\section*{The collisional clock shift of a condensate with pair correlations}

\textbf{Question.} Bosons of mass $m$ have a lower clock state 1 and an upper clock state 2, with densities $n_1$, $n_2$ and s-wave scattering lengths $a_{11}$, $a_{12}=a_{21}$, $a_{22}$. The mean-field shift of the transition frequency is
\begin{equation}
\delta\nu=\frac{2\hbar}{m}\,g_2\left[a_{22}n_2-a_{11}n_1+a_{12}(n_1-n_2)\right].
\label{eq:mf}
\end{equation}
The value $g_2=1$ for a condensate assumes that all atoms occupy one orbital, so that their positions are uncorrelated.
(a) Show where this assumption enters.
(b) Drop it and derive the first correction for a uniform gas.
(c) Find the correction in a harmonic trap at fixed atom number, and check it by a second route.
(d) Evaluate it for a model of trapped $^{87}$Rb.

\subsection*{Premises}

A dilute gas of $N\gg1$ atoms starts in state 1 and in its spatial ground state $\Psi$, of energy $E(a)$, where $a\equiv a_{11}>0$. Its density $n$ satisfies $na^3\ll1$. Collisions conserve the internal states. Atoms in states $\alpha$ and $\beta$ interact through $U(r;a_{\alpha\beta})$, one family of repulsive short-range potentials labelled by their scattering length. Both states feel the same trap, and the one-atom transition frequency is independent of position.

A short uniform pulse leaves $\Psi$ unchanged and puts every atom in the state $\chi=\sqrt{p_1}\,|1\rangle+\sqrt{p_2}\,|2\rangle$, with $p_1+p_2=1$, so that $n_\alpha=p_\alpha n$. The shift is the rate at which the phase of the total coherence then advances. It is calculated to first order in the differences $a_{\alpha\beta}-a$.

\subsection*{(a) Where the assumption enters}

In the frame rotating at the one-atom frequency, write $H=H_0+V$. The part $H_0$ has all scattering lengths equal to $a$ and does not act on the internal states. The remainder is
\begin{equation}
V=\sum_{i<j}W_{ij}\sum_{\alpha,\beta}(a_{\alpha\beta}-a)\,|\alpha\beta\rangle\langle\alpha\beta|_{ij},
\qquad
W_{ij}=\frac{\partial U(r_{ij};a)}{\partial a}.
\end{equation}
The total coherence $C=\sum_i\sigma_i$, with $\sigma_i=|1\rangle\langle2|_i$, commutes with $H_0$. With the convention $\langle C\rangle\propto e^{-2\pi i\,\delta\nu\,t}$, its equation of motion reads $h\,\delta\nu\,\langle C\rangle=\langle[C,V]\rangle$. To first order in $V$ the averages are taken in the stationary state $\Psi\otimes\chi^{\otimes N}$ of $H_0$.

The commutator of $\sigma_i$ with the term of the pair $(i,j)$ is
\begin{equation}
W_{ij}\,\sigma_i\sum_\beta(a_{2\beta}-a_{1\beta})\,|\beta\rangle\langle\beta|_j .
\end{equation}
Its three factors average independently, and the sum over $\beta$ gives
\begin{equation}
A=p_1(a_{12}-a_{11})+p_2(a_{22}-a_{12}).
\end{equation}
Each pair contributes twice, once for each of its atoms, and $\langle\sigma_i\rangle=\langle C\rangle/N$. The Hellmann--Feynman theorem gives $\sum_{i<j}\langle W_{ij}\rangle=dE/da$. Therefore
\begin{equation}
\delta\nu=\frac{2A}{hN}\,\frac{dE}{da},
\label{eq:master}
\end{equation}
where the derivative is taken at fixed atom number and confinement.

The product $nA$ is the bracket of Eq.~\eqref{eq:mf}. For a uniform gas, Eq.~\eqref{eq:master} thus takes the form of Eq.~\eqref{eq:mf} with
\begin{equation}
g_2=\frac{m}{2\pi\hbar^2nN}\,\frac{dE}{da}.
\label{eq:g2def}
\end{equation}
No product form of $\Psi$ has been used so far. The assumption enters when $E$ is evaluated. With all atoms in one orbital and $U$ represented by the contact coupling $\lambda=4\pi\hbar^2a/m$, the energy is $E=\lambda nN/2$, and Eq.~\eqref{eq:g2def} gives $g_2=1$.

\subsection*{(b) The first correction in a uniform gas}

Allow pairs of atoms to scatter out of the condensate into modes $\pm\mathbf k$, of kinetic energy $\epsilon_k=\hbar^2k^2/2m$. A contact interaction with a momentum cutoff reproduces the scattering length $a$ to second order if its bare coupling is
\begin{equation}
\lambda_0=\lambda+\lambda^2\int\frac{d^3k}{(2\pi)^3}\,\frac{1}{2\epsilon_k}.
\label{eq:bare}
\end{equation}
Bogoliubov's expansion keeps the terms quadratic in the operators $b_{\mathbf k}$ of the excited modes. At fixed $N$, and with $\lambda$ replacing $\lambda_0$ in these terms to the order kept,
\begin{equation}
H_0=\frac{\lambda_0nN}{2}+\sum_{\mathbf k\ne0}\left[(\epsilon_k+\lambda n)\,b_{\mathbf k}^\dagger b_{\mathbf k}
+\frac{\lambda n}{2}\left(b_{\mathbf k}^\dagger b_{-\mathbf k}^\dagger+b_{\mathbf k}b_{-\mathbf k}\right)\right].
\end{equation}
A Bogoliubov transformation gives each pair of modes the ground energy $\sqrt{\epsilon_k(\epsilon_k+2\lambda n)}-\epsilon_k-\lambda n$. Count each pair once and insert Eq.~\eqref{eq:bare}. The energy per volume becomes
\begin{equation}
\mathcal E=\frac{\lambda n^2}{2}+\frac12\int\frac{d^3k}{(2\pi)^3}
\left[\sqrt{\epsilon_k(\epsilon_k+2\lambda n)}-\epsilon_k-\lambda n+\frac{\lambda^2n^2}{2\epsilon_k}\right].
\end{equation}
Substitute $k=\sqrt{8\pi na}\,y$, so that $\epsilon_k=\lambda ny^2$, and remove the cutoff. The second term equals $\lambda n(8\pi na)^{3/2}K/4\pi^2$, where
\begin{equation}
K=\int_0^\infty\left(y^3\sqrt{y^2+2}-y^4-y^2+\frac12\right)dy .
\end{equation}
An antiderivative is
\begin{equation}
G(y)=\frac{(y^2+2)^{5/2}}{5}-\frac{2(y^2+2)^{3/2}}{3}-\frac{y^5}{5}-\frac{y^3}{3}+\frac y2 .
\end{equation}
It tends to zero at infinity, so $K=-G(0)=8\sqrt2/15$. This yields the Lee--Huang--Yang energy density
\begin{equation}
\mathcal E=\frac{\lambda n^2}{2}\left(1+\frac{128}{15\sqrt\pi}\sqrt{na^3}\right).
\label{eq:lhy}
\end{equation}
At fixed $n$ its two terms scale as $a$ and $a^{5/2}$. The derivative in Eq.~\eqref{eq:g2def} therefore multiplies the relative correction by $5/2$:
\begin{equation}
\boxed{g_2=1+\frac{64}{3\sqrt\pi}\sqrt{na^3}}
\label{eq:g2}
\end{equation}
The correction is positive and multiplies the whole bracket of Eq.~\eqref{eq:mf}. At this order it increases the magnitude of the shift by a fraction independent of $p_2$, and a shift that vanishes because $A=0$ remains zero.

\subsection*{(c) The correction in a trap}

Take an isotropic harmonic trap of angular frequency $\omega$, and let $\ell=\sqrt{\hbar/m\omega}$. For a cloud of radius $R\gg\ell$ adopt the local-density approximation: $E$ is the minimum, at fixed $N$, of the volume integral of $\mathcal E(n)+m\omega^2r^2n/2$. With $x=r/R$, the integrals needed are $J_q=\int_0^1x^2(1-x^2)^q\,dx$:
\begin{equation}
J_0=\frac13,\quad J_1=\frac{2}{15},\quad J_{3/2}=\frac{\pi}{32},\quad J_2=\frac{8}{105},\quad J_{5/2}=\frac{5\pi}{256}.
\end{equation}
The first term of Eq.~\eqref{eq:lhy} gives the Thomas--Fermi profile $n=n_0(1-x^2)$, with chemical potential $\mu=\lambda n_0=m\omega^2R^2/2$. The normalisation $N=4\pi R^3n_0J_1$ fixes $\mu$, and with it the energy $E_0$:
\begin{equation}
\mu=\frac{\hbar\omega}{2}\left(\frac{15Na}{\ell}\right)^{2/5},
\qquad
E_0=N\mu\left(1-\frac{J_2}{2J_1}\right)=\frac57N\mu .
\end{equation}
Since $E_0$ is stationary under changes of profile at fixed $N$, the first correction is the second term of Eq.~\eqref{eq:lhy} integrated over the unperturbed profile:
\begin{equation}
E_1=\frac{64}{15\pi}\,\frac{J_{5/2}}{J_1}\,N\mu s=\frac58N\mu s,
\qquad s\equiv\sqrt{\pi n_0a^3}.
\end{equation}
At fixed $N$ and $\omega$ we have $\mu\propto a^{2/5}$, $n_0\propto a^{-3/5}$ and $s\propto a^{6/5}$. Hence $E_1\propto a^{8/5}$ and $dE/da=(N\mu/a)(2/7+s)$. Equation~\eqref{eq:master} gives
\begin{equation}
\boxed{\delta\nu=\delta\nu_0\left(1+\frac72\sqrt{\pi n_0a^3}\right)},
\qquad
\delta\nu_0=\frac{2\hbar}{m}\,\bar nA .
\label{eq:trap}
\end{equation}
Here $\bar n=n_0J_2/J_1=4n_0/7$ is the Thomas--Fermi density averaged over the atoms. The mean-field shift $\delta\nu_0$ grows as $N^{2/5}$ and its correction as $N^{3/5}$.

\textbf{Check.} By stationarity, $dE/da$ is also the integral of $\partial\mathcal E/\partial a$ over the corrected profile, so $\delta\nu\propto\int g_2n^2\,d^3r$. This integral changes in two ways. First, Eq.~\eqref{eq:g2} on the unperturbed profile raises it by the fraction
\begin{equation}
\frac{64}{3\pi}\,\frac{J_{5/2}}{J_2}\,s=\frac{175}{32}\,s .
\end{equation}
Second, the cloud expands. Linearising the equilibrium condition $\partial\mathcal E/\partial n+\mu x^2=\mu+\delta\mu$ gives
\begin{equation}
\frac{\delta n}{n_0}=\frac{\delta\mu}{\mu}-\frac{32}{3\pi}\,s\,(1-x^2)^{3/2}.
\end{equation}
Conservation of $N$ requires $\delta\mu/\mu=32sJ_{3/2}/(3\pi J_0)=s$. The fractional change of $\int n^2\,d^3r$ is then
\begin{equation}
\frac{2s}{J_2}\left(J_1-\frac{32}{3\pi}J_{5/2}\right)=-\frac{63}{32}\,s .
\end{equation}
The two fractions add to $7s/2$, in agreement with Eq.~\eqref{eq:trap}.

\subsection*{(d) Size for a model of $^{87}$Rb}

Take $N=10^{6}$ atoms of mass $87$ amu in a trap with $\omega/2\pi=50$ Hz, prepared with $p_2=0.5$. At the bias field of $3.23$ G the model assigns both clock states the same trap, as in the premises. It has the assumed scattering lengths $a_{11}=5.3$ nm, $a_{12}=5.2$ nm and $a_{22}=5.0$ nm, so the results below are those of the model.

These inputs give $A=-0.15$ nm, $\mu/h=1.93$ kHz and $n_0=2.49 \times 10^{14}$ cm$^{-3}$. The parameters entering the premises are $n_0a^3=3.71 \times 10^{-5}$ and $R/\ell=8.78$, and the expansion parameter is $s=0.0108$. Equation~\eqref{eq:trap} yields
\begin{equation}
\delta\nu_0=-31.16\ \mathrm{Hz},\qquad
\delta\nu-\delta\nu_0=-1.18\ \mathrm{Hz},\qquad
\delta\nu=-32.34\ \mathrm{Hz}.
\end{equation}
In a uniform gas of density $n_0$, Eq.~\eqref{eq:g2} would increase the magnitude of the shift by $7.33$\%. Averaging over the unperturbed cloud lowers this figure to $5.90$\%, and the expansion of the cloud removes $2.12$ percentage points. Dropping the assumption of uncorrelated atoms thus increases the magnitude of the clock shift of the trapped model condensate by $3.78$\%.

The fractional increase in the magnitude of the shift is plotted against the atom number at fixed $\omega/2\pi=50$ Hz and $a=5.3$ nm, with the vertical line at $N=10^{6}$. The uniform gas of density $n_0$ lies highest; averaging over the unperturbed cloud lowers the increase to $175s/32$, and the expansion lowers it further to the $7s/2$ of Eq.~\eqref{eq:trap}. All three curves are proportional to $s\propto N^{1/5}$, so the full correction in the trap is 0.52 times the uniform estimate at every $N$ shown.

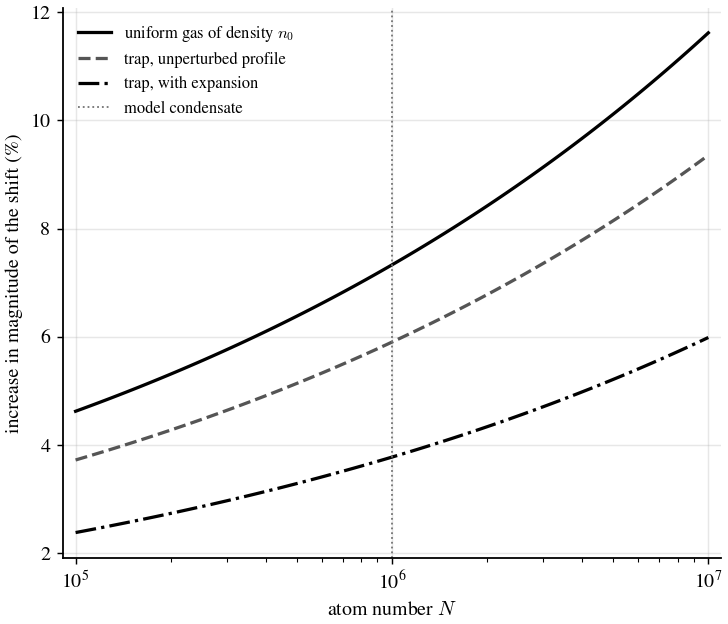

